# Harmonic inversion for CPMG noise spectroscopy

I want the noise spectrum of a hole spin in germanium from its decay rates under long Carr–Purcell–Meiboom–Gill (CPMG) trains. Each rate mixes the spectrum at all odd harmonics of the filter frequency. A white floor from the gate electronics contributes at every one of them, so I need an inversion that undoes the mixing and a finite version that handles the floor.

## Premises and conventions

1. The spin undergoes pure dephasing. Its angular frequency deviates from its mean by $\delta\omega(t)$, a classical, stationary, zero-mean Gaussian process that the pulses do not affect.
2. The $\pi$ pulses are ideal and instantaneous. They sit at $p/2, 3p/2, 5p/2,\dots$, with spacing $p$. The total time is $T=Np$ with $N$ even.
3. $\delta\omega$ is the sum of two uncorrelated parts. The coloured part has the correlation function $C(\tau)$, with $\int_0^\infty(1+\tau)|C(\tau)|\,d\tau<\infty$. The white part $\xi$ is defined by $\langle(\int f\xi\,dt)^2\rangle=B\int f^2dt$.
4. Spectra are two-sided functions of angular frequency:
$$S(\omega)=B+S_c(\omega),\qquad S_c(\omega)=\int_{-\infty}^{\infty}C(\tau)e^{i\omega\tau}d\tau .$$

I write $w=\pi/p$ for the filter frequency. Sums marked "odd" run over positive odd integers.

## From the pulse train to a decay rate

Each pulse reverses the sign with which later noise enters the phase. The accumulated phase is therefore
$$\phi=\int_0^T y(t)\,\delta\omega(t)\,dt,\qquad y(t)=\operatorname{sgn}\cos(\pi t/p).$$
Since $\phi$ is Gaussian with zero mean, the coherence is
$$\langle e^{-i\phi}\rangle=e^{-\chi(T)},\qquad \chi(T)=\tfrac12\langle\phi^2\rangle .$$
I define the decay rate as $R(w)=\lim_{T\to\infty}\chi(T)/T$.

**White part.** Because $y^2=1$, it contributes $BT/2$ to $\chi$ for every $T$.

**Coloured part.** Using $C(-\tau)=C(\tau)$, I collect pairs of times with separation $\tau$:
$$\chi_c(T)=\int_0^T d\tau\,C(\tau)\int_0^{T-\tau}y(t)y(t+\tau)\,dt .$$
Continue $y$ periodically, with period $2p$, and define its autocorrelation
$$G(\tau)=\frac1{2p}\int_0^{2p}y(t)y(t+\tau)\,dt .$$
As $T$ is a whole number of periods, the inner integral taken up to $T$ would equal $TG(\tau)$. The missing stretch has length $\tau$ and an integrand of modulus 1, so it changes the integral by at most $\tau$. For $\tau>T$ the inner integral is absent, and the missing amount is at most $T<\tau$. Hence
$$\left|\chi_c(T)-T\int_0^\infty C(\tau)G(\tau)\,d\tau\right|\le K,\qquad K=\int_0^\infty\tau|C(\tau)|\,d\tau. \tag{1}$$
Dividing by $T$ and letting $T\to\infty$ gives the coloured rate
$$R_c(w)=\int_0^\infty C(\tau)G(\tau)\,d\tau .$$

## The harmonic weights

The function $y$ has the Fourier series $y(t)=\sum_k c_ke^{ikwt}$. It is even, and over one period it equals $+1$ on $(-p/2,p/2)$ and $-1$ on $(p/2,3p/2)$. For nonzero integer $k$ this gives
$$c_k=\frac1{2p}\left[\int_{-p/2}^{p/2}\cos(kwt)\,dt-\int_{p/2}^{3p/2}\cos(kwt)\,dt\right]=\frac{2}{\pi k}\sin\frac{k\pi}{2},$$
while $c_0=0$. Even coefficients vanish, and odd ones satisfy $|c_k|^2=4/(\pi^2k^2)$.

A shift of $y$ by $\tau$ multiplies $c_k$ by $e^{ikw\tau}$. Parseval's theorem then gives
$$G(\tau)=\sum_k|c_k|^2e^{ikw\tau}.$$
The weights add up to $G(0)=1$ and $C$ is absolutely integrable, so I may exchange sum and integral. With $C$ and $G$ both even,
$$R_c(w)=\frac12\int_{-\infty}^{\infty}C(\tau)G(\tau)\,d\tau=\frac12\sum_k|c_k|^2S_c(kw).$$
The terms $k=m$ and $k=-m$ are equal, which cancels the factor $1/2$. The white part fits the same form, because $\sum_{m\,\mathrm{odd}}1/m^2=\pi^2/8$ turns a constant spectrum $B$ into the rate $B/2$. Thus
$$\boxed{R(w)=\frac4{\pi^2}\sum_{m\,\mathrm{odd}}\frac{S(mw)}{m^2}} \tag{2}$$

## Inverting the sum

The Möbius function is $\mu(1)=1$, $\mu(n)=(-1)^r$ if $n$ is a product of $r$ distinct primes, and $\mu(n)=0$ if a squared prime divides $n$. I need its divisor sum. Let $k>1$ have $r$ distinct prime factors. The divisors with nonzero $\mu$ are products of $j$ of these primes, with $0\le j\le r$, so
$$\sum_{n|k}\mu(n)=\sum_{j=0}^r\binom rj(-1)^j=(1-1)^r=0 .$$
For $k=1$ the divisor sum is 1.

Now I evaluate (2) at $nw$, which means pulse spacing $p/n$, and combine the rates:
$$\sum_{n\,\mathrm{odd}}\frac{\mu(n)}{n^2}R(nw)=\frac4{\pi^2}\sum_{n\,\mathrm{odd}}\sum_{m\,\mathrm{odd}}\frac{\mu(n)}{(nm)^2}S(nmw).$$
The spectrum is bounded, since $|S_c|\le\int|C|\,d\tau$ and $B$ is finite. The double sum therefore converges absolutely, being bounded by a constant times $(\pi^2/8)^2$, and I may reorder it.

I group the terms by $k=nm$. A product of odd integers is odd, and every divisor of an odd $k$ is odd, so for fixed $k$ the index $n$ runs over all divisors of $k$:
$$\sum_{n\,\mathrm{odd}}\frac{\mu(n)}{n^2}R(nw)=\frac4{\pi^2}\sum_{k\,\mathrm{odd}}\frac{S(kw)}{k^2}\sum_{n|k}\mu(n)=\frac4{\pi^2}S(w).$$
The divisor sum has removed every harmonic except $k=1$. Hence
$$\boxed{S(w)=\frac{\pi^2}{4}\sum_{n\,\mathrm{odd}}\frac{\mu(n)}{n^2}R(nw)} \tag{3}$$

## Keeping the floor out of the truncation

Suppose I have rates for $n\le M$. Cutting (3) at $M$ multiplies the floor by
$$f_M=\frac{\pi^2}{8}\sum_{n\le M,\ \mathrm{odd}}\frac{\mu(n)}{n^2}.$$
Applying (3) to a purely white spectrum shows that $f_M\to1$ as $M\to\infty$. At finite $M$ I remove the floor's truncation error by subtracting its known rate $B/2$ before the sum and restoring $B$ afterwards:
$$\tilde S_M(w)=B+\frac{\pi^2}{4}\sum_{n\le M,\ \mathrm{odd}}\frac{\mu(n)}{n^2}\left[R(nw)-\frac B2\right]. \tag{4}$$
What remains is the truncation error of the coloured part.

## A coloured spectrum with a closed-form rate

For the illustration I take Gaussian charge noise with exponential memory, $C(\tau)=\sigma^2e^{-|\tau|/\tau_c}$. Its spectrum is
$$S_c(\omega)=\frac{2\sigma^2\tau_c}{1+\omega^2\tau_c^2}.$$

To find the rate, I note that shifting $y$ by $\tau$, with $0\le\tau\le p$, reverses the product $y(t)y(t+\tau)$ on a fraction $\tau/p$ of the time. So $G(\tau)=1-2\tau/p$ there, and $G(\tau+p)=-G(\tau)$. Successive intervals of length $p$ form a geometric series with ratio $-e^{-p/\tau_c}$:
$$R_c(w)=\frac{\sigma^2}{1+e^{-p/\tau_c}}\int_0^p e^{-\tau/\tau_c}\left(1-\frac{2\tau}{p}\right)d\tau .$$
The integral equals $\tau_c\left[1+e^{-p/\tau_c}-(2\tau_c/p)(1-e^{-p/\tau_c})\right]$. Adding the floor,
$$R(w)=\frac B2+\sigma^2\tau_c\left[1-\frac{2\tau_c}{p}\tanh\frac{p}{2\tau_c}\right]. \tag{5}$$

I also want a bound on the error of (4). From $S_c(\omega)\le2\sigma^2/(\tau_c\omega^2)$, equation (2) and $\sum_{m\,\mathrm{odd}}1/m^4=\pi^4/96$,
$$0\le R_c(nw)\le\frac{\pi^2}{12}\frac{\sigma^2}{\tau_cn^2w^2}.$$
Since $|\mu(n)|\le1$, the omitted terms obey
$$|\tilde S_M(w)-S(w)|\le\frac{\pi^4}{48}\frac{\sigma^2}{\tau_cw^2}\sum_{n>M,\ \mathrm{odd}}\frac1{n^4}. \tag{6}$$

## Numerical illustration: a model Ge hole spin

**Floor.** Let $\kappa$ be the change of qubit frequency (in cycles per second) per gate voltage, and $P_V$ the one-sided voltage noise density per hertz. The two-sided density is $P_V/2$, and $\delta\omega=2\pi\kappa\,\delta V$, so
$$B=(2\pi\kappa)^2\frac{P_V}{2}.$$
I assume $\kappa$ = 1 MHz/mV and a white $P_V$ = 2.5 × 10⁻¹⁷ V²/Hz. The floor is then $B$ = 493.5 s⁻¹.

**Charge noise.** I assume a memory time $\tau_c$ = 2 µs and an rms frequency deviation $\sigma/2\pi$ = 2 kHz.

**Trains.** The longest spacing is $p$ = 10 µs, so $w$ = 3.14 × 10⁵ rad/s. With 200 pulses at this spacing, $T$ = 2 ms. I keep $T$ fixed and shorten the spacing to $p/n$ for $n=3,5,7$. Equation (5), with $p$ replaced by $p/n$, gives these model rates:

| $n$ | spacing (µs) | $\mu(n)$ | $R(nw)$ (s⁻¹) |
|---|---|---|---|
| 1 | 10 | $1$ | 437.9 |
| 3 | 3.33 | $-1$ | 304.0 |
| 5 | 2 | $-1$ | 270.7 |
| 7 | 1.43 | $-1$ | 259.5 |

From these I form three estimates of $S(w)$ and compare them with the spectrum I put in:

| estimate | $S(w)$ (s⁻¹) |
|---|---|
| first harmonic alone, $(\pi^2/4)R(w)$ | 1081 |
| equation (3) cut at $n=7$ | 957.4 |
| equation (4), floor subtracted, $M=7$ | 946.5 |
| model input, $B+S_c(w)$ | 946.3 |

The cut sum multiplies the floor by $f_7$ = 1.022, and subtracting the floor removes this excess. Bound (6) limits the remaining truncation error to 0.513 s⁻¹.

With the floor subtracted, the error keeps falling as the longest spacing $p$ is shortened, whereas the cut sum without subtraction levels off near 11 s⁻¹ and the first harmonic alone stays much further from the input. The curves show each estimate minus the model spectrum at $w=\pi/p$, with $\tau_c$ = 2 µs, $\sigma/2\pi$ = 2 kHz and $B$ = 493.5 s⁻¹ held fixed.

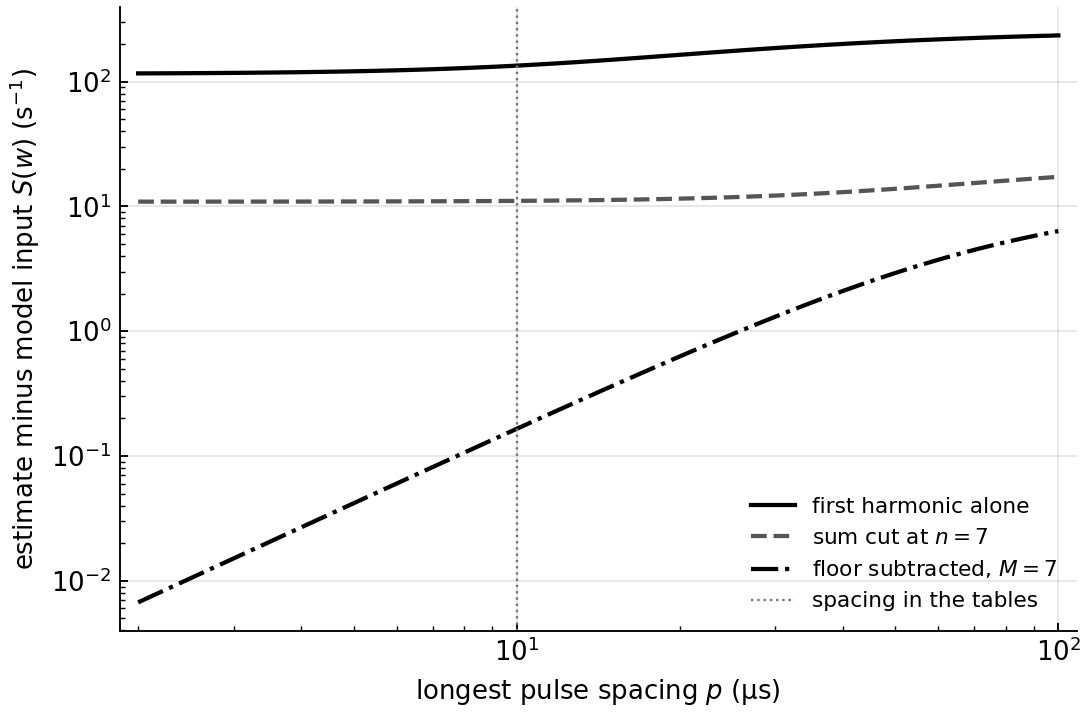

The finite train adds a second error if I read each rate as $\chi(T)/T$. For exponential memory $K=\sigma^2\tau_c^2$, so by (1) each rate is off by at most $K/T$ = 0.316 s⁻¹. Carried through the four terms of (4), this shifts the estimate by at most
$$\frac{\pi^2}{4}\left(1+\frac19+\frac1{25}+\frac1{49}\right)\frac KT,$$
which is 0.913 s⁻¹. For this model, four decay rates and the known floor therefore give $S(w)$ = 946.5 s⁻¹, with a combined truncation and finite-train error of at most 1.43 s⁻¹.